# Logarithmic decay of a full pinned photodiode

## Statement and conventions

Light holds a pinned photodiode full, and the transfer gate stays at its off level. Electrons escape over the transfer-gate barrier to a drain. I switch the light off at $t=0$, when the photodiode holds $N_0$ electrons, and I want the number $N(t)$ that remains. I take $q>0$ as the elementary charge and $I$ as the magnitude of the overflow current, with $I_0=I(0)$. The result to derive is

$$N(t)=N_0-\nu\ln\!\left(1+\frac{t}{\tau}\right),\qquad \nu=\frac{CkT}{q^2},\qquad \tau=\frac{CkT}{qI_0}=\frac{q\nu}{I_0}.$$

Here $\nu$ is a pure number of electrons. The storage capacitance $C$ is defined through the quasi-Fermi energy $\mu(N)$ of the stored electrons:

$$\frac{d\mu}{dN}=\frac{q^2}{C}.$$

I use these premises in both routes:

- $C$ and $T$ are constant during the decay.
- The gate voltages fix the energy and shape of the barrier, whatever the value of $N$.
- The stored electrons stay in thermal equilibrium among themselves.
- After switch-off no electrons are generated in the photodiode and none return from the drain.

## Route 1: emission current and a rate equation

**Current over the barrier.** I split the motion across the barrier top into transverse channels with thresholds $E_1\le E_2\le\dots$, counting each valley separately. An electron passes if its energy exceeds the threshold of its channel, and is reflected otherwise. In one channel the outgoing states, with both spins, number $2\,dk/2\pi$ per unit length and move at $\hbar^{-1}dE/dk$. They therefore carry a particle flux $(2/h)\,dE$ times their occupation. With Boltzmann occupation,

$$I=\frac{2q}{h}\sum_i\int_{E_i}^{\infty}e^{-(E-\mu)/kT}\,dE=\frac{2qkT}{h}\,Z\,e^{-(E_1-\mu)/kT},\qquad Z=\sum_i e^{-(E_i-E_1)/kT}.$$

The barrier is fixed, so $Z$ and $E_1$ do not depend on $N$. All dependence on the stored charge sits in $\mu$.

**Effect of lost charge.** Integrating the definition of $C$ from $N_0$ to $N$ gives

$$\mu(N)=\mu(N_0)-\frac{q^2}{C}(N_0-N).$$

Each lost electron thus raises the barrier, as seen from the quasi-Fermi level, by $q^2/C$. Dividing the current by its value at switch-off removes the prefactor:

$$I=I_0\,e^{-u},\qquad u=\frac{N_0-N}{\nu}.$$

**Rate equation.** Conservation of electrons reads $dN/dt=-I/q$. Since $dN=-\nu\,du$,

$$\frac{du}{dt}=\frac{I_0}{q\nu}\,e^{-u}=\frac{e^{-u}}{\tau}.$$

I separate the variables and use $u(0)=0$:

$$\int_0^u e^{y}\,dy=\frac{t}{\tau}\quad\Longrightarrow\quad e^{u}-1=\frac{t}{\tau}\quad\Longrightarrow\quad u=\ln\!\left(1+\frac{t}{\tau}\right).$$

Putting back $N=N_0-\nu u$ gives the stated law. The current follows as

$$I(t)=\frac{I_0}{1+t/\tau}.$$

## Route 2: detailed balance and waiting times

Here I count single electrons and write down neither an emission formula nor a differential equation.

**Escape rates from equilibrium.** Let $F(n)$ be the free energy of the photodiode with $n$ electrons. For constant $C$ it is quadratic in $n$, with

$$F(n+1)-2F(n)+F(n-1)=\frac{q^2}{C}.$$

I first imagine the drain replaced by a reservoir at chemical potential $\mu_r$ and temperature $T$. In equilibrium the probability of $n$ electrons is proportional to $e^{-[F(n)-\mu_r n]/kT}$. Let $k(n)$ be the rate of $n\to n-1$ and $w$ the rate of $n-1\to n$. An entering electron has to reach a barrier top that does not move with $n$, so I take $w$ as independent of $n$. Detailed balance then gives

$$k(n)=w\,e^{[F(n)-F(n-1)-\mu_r]/kT}.$$

The ratio of successive escape rates contains neither $w$ nor $\mu_r$:

$$\frac{k(n-1)}{k(n)}=e^{-q^2/(CkT)}=e^{-1/\nu}.$$

I now restore the drain, which stops the return flow and, by premise, leaves $k(n)$ unchanged. The rate at switch-off is $k(N_0)=I_0/q$. After $j$ losses the rate is therefore

$$k_j=\frac{I_0}{q}\,e^{-j/\nu}.$$

**Mean time for $m$ losses.** Escape is memoryless at fixed $n$, so the wait after $j$ losses is exponentially distributed with mean $1/k_j$. The time $S_m$ of the $m$-th escape is the sum of $m$ such waits, and its mean is a geometric series:

$$\langle S_m\rangle=\frac{q}{I_0}\sum_{j=0}^{m-1}e^{j/\nu}=\frac{q}{I_0}\,\frac{e^{m/\nu}-1}{e^{1/\nu}-1}.$$

**Spread of that time.** The waits are independent and each has variance $1/k_j^2$. A second geometric series gives

$$\frac{\operatorname{Var}S_m}{\langle S_m\rangle^2}
=\frac{e^{2m/\nu}-1}{e^{2/\nu}-1}\left(\frac{e^{1/\nu}-1}{e^{m/\nu}-1}\right)^{2}
=\frac{\tanh(1/2\nu)}{\tanh(m/2\nu)}.$$

For $m=1$ this equals 1, as it must for a single exponential wait.

**Many electrons.** I let $\nu\to\infty$ with $x=m/\nu>0$ and $\tau=q\nu/I_0$ fixed. Then $\nu(e^{1/\nu}-1)\to1$, so

$$\langle S_m\rangle\to\tau\,(e^{x}-1),$$

while the relative variance tends to zero. By Chebyshev's inequality $S_m$ itself converges in probability to $\tau(e^x-1)$.

**From times to numbers.** Let $M(t)$ be the number lost by time $t$. The events $M(t)\ge m$ and $S_m\le t$ are the same event. Set $y=\ln(1+t/\tau)$ and choose any $\varepsilon$ with $0<\varepsilon<y$. The escape numbered nearest to $\nu(y-\varepsilon)$ has a limiting time below $t$, and the one nearest to $\nu(y+\varepsilon)$ has a limiting time above $t$. With probability tending to 1, $M(t)/\nu$ therefore lies within $\varepsilon$ of $y$, up to the rounding of $m$, which contributes at most $1/\nu$. Hence

$$\frac{M(t)}{\nu}\to\ln\!\left(1+\frac{t}{\tau}\right),$$

and $N=N_0-M$ is again the stated law.

## The pixel under slow rolling readout

I take $I_0=$ 10 fA and $T=$ 300 K, with an assumed capacitance $C=$ 2 fF and an assumed full charge $N_0=$ 12000 electrons. The numbers below belong to this model pixel. They start from

- $\nu=$ 323 electrons,
- $\tau=$ 5.17 ms,
- an initial escape rate $I_0/q=$ 6.24 × 10⁴ s⁻¹.

Since $Z\ge1$, the Boltzmann weight at the barrier top is at most $hI_0/(2qkT)=$ 5.0 × 10⁻⁹ at switch-off, and it falls afterwards. A weight $b$ exceeds the Fermi occupation $b/(1+b)$ by the relative amount $b$, so this bounds the error of Boltzmann occupation in Route 1.

The first row is read 10 ms after switch-off and the last row 500 ms after it. All rows start with the same $N_0$ and $I_0$. The first row has lost 347 electrons and the last row 1480. The signal difference between them is

$$N(t_1)-N(t_2)=\nu\ln\frac{\tau+t_2}{\tau+t_1},$$

which is 1130 electrons. A uniformly full array is thus read out with a gradient along the readout direction. When the last row is read, its overflow current has dropped to 0.102 fA.

Two limits follow from the law. For $t\gg\tau$ the current tends to $CkT/(qt)$, which no longer contains $I_0$. In the same range each tenfold increase in delay costs $\nu\ln10=$ 743 electrons.

The full law for $N(t)$ is compared here with its long-time form $N_0-\nu\ln(t/\tau)$, for the model pixel with $I_0=$ 10 fA, $T=$ 300 K, $C=$ 2 fF and $N_0=$ 12000 electrons. On the logarithmic time axis the full law starts almost flat and bends towards the straight line of the long-time form. The line lies 134 electrons above the full law when the first row is read, but only 3.3 electrons above it when the last row is read.

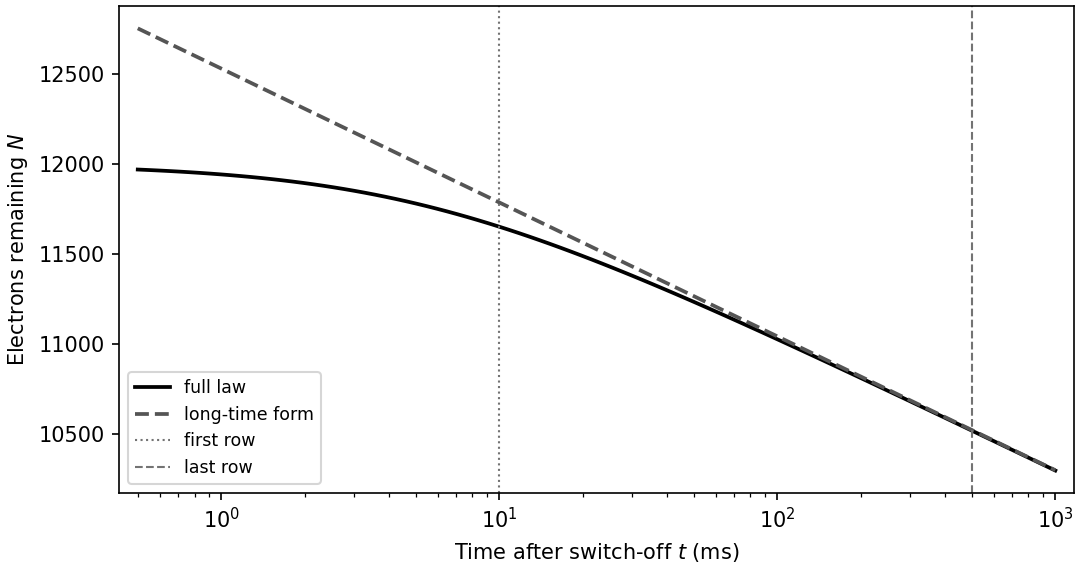

I also compare the two routes at finite $\nu$. For the loss of 1000 electrons, Route 1 gives a time of 109.46 ms, and the series of Route 2 gives a mean of 109.29 ms. The relative standard deviation of that time from one decay to the next is 4.1 per cent.

## What each route assumes

**Both routes** need the four premises listed at the start. They also need electrons left to lose, $\nu\ln(1+t/\tau)<N_0$, which the last row of the model pixel satisfies.

**Route 1** assumes in addition that

- the occupation at the barrier top is of Boltzmann form;
- each channel transmits fully above its threshold and not at all below it;
- $N$ is a continuous variable that follows the mean current, without fluctuations.

**Route 2** assumes in addition that

- escape and entry obey detailed balance when a reservoir replaces the drain;
- the entry rate does not depend on the stored number;
- the escape rate at given $n$ is the same with the reservoir and with the drain;
- escape is memoryless, with independent waits;
- $\nu\to\infty$ at fixed $\tau$ and fixed $m/\nu$.

Route 2 needs no channel count and no transmission rule. Route 1 needs no entry rate and no waiting-time statistics. They share the linear dependence of $\mu$ on the stored charge, which makes the escape rate exponential in the number lost and the decay logarithmic in time.